Dissociation of tetramer vapour into dimers

For X₄ ⇌ 2 X₂ in an ideal vapour with equilibrium constant K and total pressure P, the dissociated fraction is

a = [K/(K + 4P)]^(1/2),   (1)

and the partial pressures of X₂ and X₄ are equal at P/K = 2.

1. Units of K and P

The symbols p₂, p₄ and P = p₂ + p₄ denote pressures divided by the standard pressure p° = 1 bar. They and K = p₂²/p₄ are therefore pure numbers. K belongs to the reaction as written, one tetramer giving two dimers. The constant of ½ X₄ ⇌ X₂ is √K and that of 2 X₂ ⇌ X₄ is 1/K, so either must be converted before it enters (1). Another choice of p° rescales K and P by the same factor and leaves a unchanged.

2. Beside "dissociated fraction"

Let the vapour hold 4M atoms, enough for M tetramers. If a fraction a of these has split, the mean numbers of molecules are ⟨N₄⟩ = M(1 − a) and ⟨N₂⟩ = 2Ma, together M(1 + a). Thus

a = ⟨N₂⟩/(⟨N₂⟩ + 2⟨N₄⟩)

is the share of the atoms that sit in dimers. The share of the molecules that are dimers is a different number, 2a/(1 + a).

3. The smallest model: two molecules, one level each

Take atoms of mass m that occur as dimers of mass 2m or as tetramers of mass 4m. Give each kind of molecule one nondegenerate internal level. A tetramer at rest has energy zero and a dimer at rest has energy D/2, so splitting a tetramer costs D. The molecules move classically in a volume V at temperature T, obey Boltzmann statistics and exchange atoms without any interaction energy. No other species and no condensed phase is present. Removing either level would remove one side of the reaction.

With k Boltzmann's constant and h Planck's constant, define Λ = h/(2πmkT)^(1/2). The Gaussian integral over the momentum of a molecule of mass nm gives the translational partition function n^(3/2)V/Λ³. The one-molecule partition functions are then

q₂ = 2^(3/2) (V/Λ³) exp(−D/2kT),   q₄ = 4^(3/2) (V/Λ³).   (2)

4. Beside "constant K"

Let the volume V exchange atoms with a reservoir of chemical potential μ per atom, and put z = exp(μ/kT). A dimer carries the weight z²q₂ and a tetramer the weight z⁴q₄. Summing over both molecule numbers, with the factor 1/(N₂! N₄!) for identical molecules, gives two exponential series and the grand partition function

Ξ = exp(z²q₂ + z⁴q₄).

The two numbers are independent Poisson variables with means ⟨N₂⟩ = z²q₂ and ⟨N₄⟩ = z⁴q₄. The pressure is (kT/V) ln Ξ, which splits into

p₂ = z²q₂ kT/(p°V),   p₄ = z⁴q₄ kT/(p°V).   (3)

In the combination p₂²/p₄ the factor z⁴ cancels. By (2), the ratio κ = q₂²/q₄ equals (V/Λ³) exp(−D/kT), so V cancels as well:

K = κkT/(p°V) = [kT/(p°Λ³)] exp(−D/kT).   (4)

"Constant" thus means independent of pressure, composition and volume at a fixed temperature. The cancellation of z expresses the equilibrium condition: an atom has the same chemical potential in either molecule.

5. Beside the 4 and the square root

By (3) the partial pressures are in the ratio of the mean molecule numbers. Note 2 then gives

p₂ = 2aP/(1 + a),   p₄ = (1 − a)P/(1 + a),

K = p₂²/p₄ = 4a²P/(1 − a²).   (5)

The 4 is the square of the two dimers formed per tetramer. The denominator is the product of 1 − a, for the tetramers left, and 1 + a, for the growth in the number of molecules. Rearranged, (5) reads a²(K + 4P) = K, whose positive root is (1). No expansion in a and no limit of large V was taken, so the open model obeys (1) exactly. The fraction falls steadily with P, from 1 as P → 0 to the asymptote ½(K/P)^(1/2) as P → ∞.

6. Equal partial pressures

If p₂ = p₄, then K = p₂²/p₄ equals either of them, and P/K = 2. Equation (1) gives a = 1/3 there: of three tetramers one has split, leaving two tetramers beside two dimers. Dimers are the majority of the molecules for P/K < 2. They hold the majority of the atoms at a lower pressure still, since a = 1/2 requires P/K = 3/4.

The condition p₂ = p₄ appears in the figure as the crossing of the shares of the molecules, p₂/P = 2a/(1 + a) and p₄/P = (1 − a)/(1 + a), drawn with a from (1) against P/K at fixed temperature. The two shares meet at P/K = 2, where a has already fallen to 1/3. The curve for a lies below that for p₂/P at every pressure, because a dimer holds only half as many atoms as a tetramer.

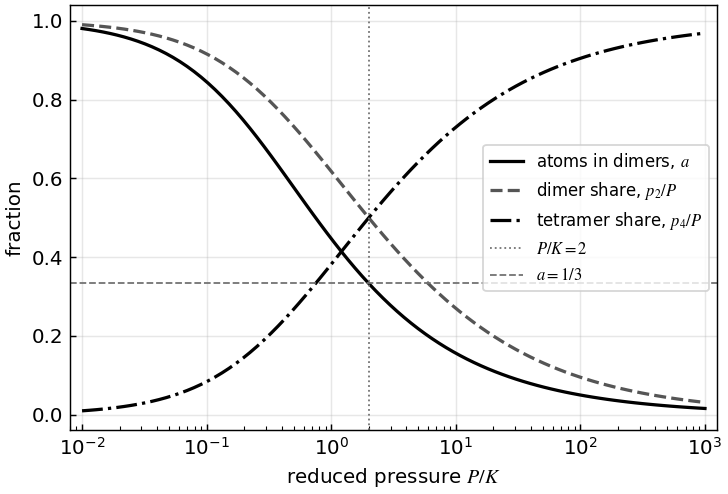

7. Numbers for phosphorus

Take m = 30.974 amu, T = 1300 K and an equilibrium pressure of 10 bar. The dissociation energy is an assumed parameter, D = 2.4 eV. All the values below belong to the one-level model with this D and are not data for real phosphorus.

The thermal length is Λ = 0.0870 Å, the prefactor in (4) is kT/(p°Λ³) = 2.73 × 10⁸, and D/kT = 21.42. Hence

K = 0.135,
a = 0.0581,
dimer pressure 1.10 bar,
tetramer pressure 8.90 bar.

Dimers make up 11.0 % of the molecules and hold 5.81 % of the atoms. At this temperature the partial pressures become equal when the total is lowered to 0.271 bar, and half the tetramers are split at 0.101 bar.

8. The sealed ampoule

Sealing fixes V and the number of atoms, and P becomes an outcome. Define the filling pressure P₀ = MkT/(p°V), which the charge would exert if it stayed undissociated. Then P = (1 + a)P₀, and (5) becomes

4a² = r(1 − a),   r = K/P₀,   (6)

with the positive root

a = [(r² + 16r)^(1/2) − r]/8.   (7)

Equations (1) and (7) describe the same state, the first through the equilibrium pressure and the second through the charge. With a = 1/3 in (6), equal partial pressures require P₀/K = 3/2.

The state of note 7 has a filling pressure of 9.45 bar. An ampoule of 10 cm³ then holds M = 5.27 × 10²⁰ tetramer units, a charge of 0.108 g. If instead the filling pressure were 10 bar, (7) would give a = 0.0565 and an equilibrium pressure of 10.6 bar.

An ideal inert gas multiplies Ξ by a factor independent of z. At fixed V, T and charge it leaves p₂, p₄ and a unchanged, so its partial pressure is to be left out of the P in (1).

9. Why four atoms in a closed box do not give (1)

Note 8 applied relations between the mean values of an open volume to a closed one. To check this step, fix the number of atoms at 4M. A state with j tetramers split has N₄ = M − j and N₂ = 2j, and the canonical partition function is q₄^M S_M, where

S_M = Σ κ^j/[(M − j)! (2j)!],   j = 0, 1, …, M.   (8)

By (4) and the definition of P₀, κ = Mr. Write a_M = ⟨j⟩/M for the dissociated fraction of this closed system. The term j of the partition function varies as V^(M + j), so the pressure is P = (1 + a_M)P₀.

For M = 1 there are two states, one tetramer or two dimers, with weights 1 and κ/2. Therefore

a₁ = κ/(2 + κ).

The mean partial pressures are equal at a₁ = 1/3, that is at κ = 1, where P₀ = K and P/K = 4/3 instead of 2.

The reason follows from (8) for any M. Multiplying each term by M − j, or by 2j(2j − 1), cancels against a factorial and gives ⟨N₄⟩ = S_(M−1)/S_M and ⟨N₂(N₂ − 1)⟩ = κS_(M−1)/S_M. The law of mass action of the closed box is thus

⟨N₂(N₂ − 1)⟩ = κ⟨N₄⟩.   (9)

It counts pairs of distinct dimers. For the Poisson distribution of note 4 the left side equals ⟨N₂⟩², and (5) follows. For a fixed number of atoms the two expressions differ by Var N₂ − ⟨N₂⟩, where Var denotes the variance.

10. How the closed box reaches the general result

Comparison of coefficients identifies (8) with a generalised Laguerre polynomial L_M of degree M and parameter −1/2:

S_M = √π L_M(−κ/4)/Γ(M + ½).

Inserting this in ⟨N₄⟩ = M(1 − a_M) gives the closed form

a_M = 1 − [1 − 1/(2M)] L_(M−1)(−κ/4)/L_M(−κ/4).   (10)

At the density and temperature of the ampoule, r = 0.0143, and (10) compares with a = 0.05806 as follows.

M = 1:   a_M = 0.007106,   a_M − a = −0.051
M = 4:   a_M = 0.02639,   a_M − a = −0.032
M = 16:   a_M = 0.05602,   a_M − a = −0.0020
M = 64:   a_M = 0.05817,   a_M − a = 1.1 × 10⁻⁴

The difference can be bounded for every M. A Laguerre polynomial with parameter greater than −1 has M positive zeros xᵢ, so S_M is proportional to the product of the factors κ + 4xᵢ. Put wᵢ = κ/(κ + 4xᵢ), which lies between 0 and 1. Applying κ d/dκ to ln S_M once and twice gives ⟨j⟩ = Σwᵢ and Var j = Σwᵢ(1 − wᵢ) ≤ ⟨j⟩. Since N₂ = 2j, Var N₂ lies between 0 and 2⟨N₂⟩.

Dividing (9) by M² gives

4a_M² − r(1 − a_M) = (⟨N₂⟩ − Var N₂)/M²,

and the right side is at most ⟨N₂⟩/M² = 2a_M/M in magnitude. By (6), the left side equals (a_M − a)[4(a_M + a) + r], in which the square bracket exceeds 4a_M. Hence

|a_M − a| < 1/(2M).

For the ampoule of note 8 this bound is 9.5 × 10⁻²², which justifies the use of (1) and (7) there.

11. Chemical potential per atom

The vapour fixes one chemical potential per atom. From (2) and (3),

μ = (kT/4) ln[p₄p°Λ³/(8kT)],

measured from the energy per atom of a tetramer at rest. In the state of note 7, μ = −0.541 eV. Compared with a pure tetramer vapour at the same P, dissociation shifts μ by (kT/4) ln[(1 − a)/(1 + a)], here −3.26 meV.

At fixed T the Gibbs–Duhem relation reads p°V dP = 4M dμ. Together with p°VP = M(1 + a)kT it gives

dμ/d ln P = (1 + a)kT/4.

The slope goes from kT/2 in the dimer limit to kT/4 in the tetramer limit and equals kT/3 at P/K = 2. In the ampoule it is 29.6 meV.

12. Reaching equal pressures by heating

By (4), K varies as T^(5/2) exp(−D/kT). With u = 2D/(5kT), this is proportional to (u eᵘ)^(−5/2). At constant P the condition K = P/2 is therefore met at the temperature 2D/(5ku*), where

u* = W[2^(2/5) u eᵘ (K/P)^(2/5)].

Here W is the principal branch of Lambert's function, the inverse of u eᵘ, and the quantities in the bracket are those of the starting state. For note 7 the result is 1529 K.

In the sealed ampoule P₀ rises in proportion to T, so r varies as T^(3/2) exp(−D/kT). With v = 2D/(3kT), the condition r = 2/3 is met at the temperature 2D/(3kv*), where

v* = W[v eᵛ (3r/2)^(2/3)].

This gives the higher temperature 1560 K, at which the pressure has risen to 15.1 bar.

13. The model beside the general statement

In any ideal mixture of the two gases the chemical potentials per molecule are μ₂ = μ₂°(T) + kT ln p₂ and μ₄ = μ₄°(T) + kT ln p₄. Define K = exp[−(2μ₂° − μ₄°)/kT]. The Gibbs energy per tetramer unit is g = (1 − a)μ₄ + 2aμ₂, and at fixed T and P

dg/da = 2μ₂ − μ₄ = kT ln{4a²P/[(1 − a²)K]}.

This derivative rises monotonically from −∞ to +∞ as a goes from 0 to 1. There is thus a single minimum, and it satisfies (5) and hence (1).

The model is the case μₙ° = kT ln[p°V/(kTqₙ)] with n = 2, 4. Further internal levels multiply q₂ and q₄ by their sums of Boltzmann factors, ζ₂(T) and ζ₄(T), counted from the lowest level of each molecule. They multiply K by ζ₂²/ζ₄ and leave the form of (1), (7) and (10) intact. The value of K and the temperatures of note 12 depend on the levels chosen, while a as a function of K/P does not.

A change in K passes into a according to ∂ ln a/∂ ln K = (1 − a²)/2 at fixed P. For example, raising D by an assumed 0.1 eV divides K by 2.44 and lowers a from 0.0581 to 0.0372. Equation (1) and the crossing at P/K = 2 hold for any level scheme under the premises used: chemical equilibrium at one temperature, an ideal vapour, P equal to the sum of the dimer and tetramer pressures, and either an open volume or a closed one in the limit of large M.